# Why your memristor network has only one end state

The solid and dashed curves do cross twice, but that doesn't make the circuit bistable. Only the crossing in the shaded area is a state that these devices can have.

Each curve collects the displacements for which one loop's voltage, summed over 15 ms, balances its source. The model is an ideal one: five equal memristors, whose resistance falls linearly from 100 to 20 kΩ as the doped fraction $w_k$ goes from 0 to 1.

## Test the right-hand crossing

Only loop 1 runs through device 2, so a step in $y_1$ is an equal step in $w_2$. Find the edge marked $w_2=1$ and measure horizontally from there to the right-hand crossing.

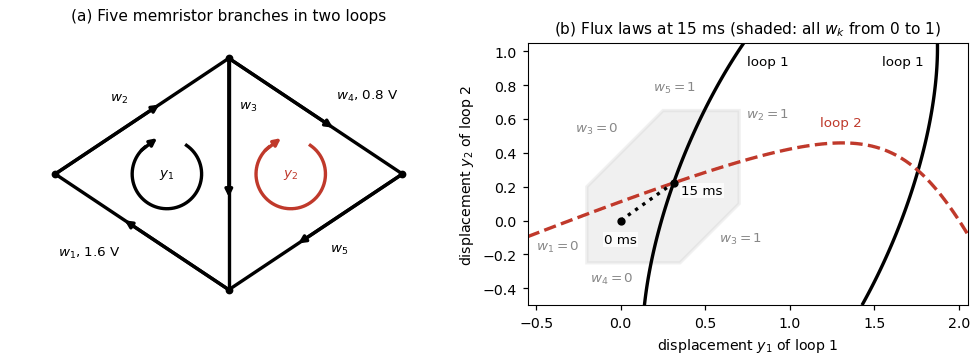

I get about 1.05. At 80 kΩ per unit of $w_2$, device 2 would then have

$$R_2 \approx 20-80\times1.05=-64\ \text{kΩ}.$$

The formula has been continued past a fully doped film, into negative resistance. That crossing belongs to the algebra, not to the circuit.

## Why the shaded area can't hold two

Suppose it held two end states. Let $\Delta w_k$ be their difference in device $k$, and $\Delta\Phi_k$ the difference in $\Phi_k=\int R_k i_k\,dt$, the voltage-time that the device has taken up.

Current drives $w_k$ upward in proportion to the charge passed. With $R_k>0$, a larger final $w_k$ therefore needs a larger $\Phi_k$, so $\Delta w_k\,\Delta\Phi_k$ is positive for every device that differs.

Now add up all five, grouped by loop:

$$\sum_k \Delta w_k\,\Delta\Phi_k=\Delta y_1\,\Delta\Phi_{\text{loop 1}}+\Delta y_2\,\Delta\Phi_{\text{loop 2}}.$$

The sources fix both loop totals, so the right side is zero. Then no device can differ, and the two states are the same one.

Positive resistance is what makes the end state unique. Leaving the sources on longer won't carry the circuit to the other crossing either: device 2 reaches its limit first, and from then on these flux laws no longer hold.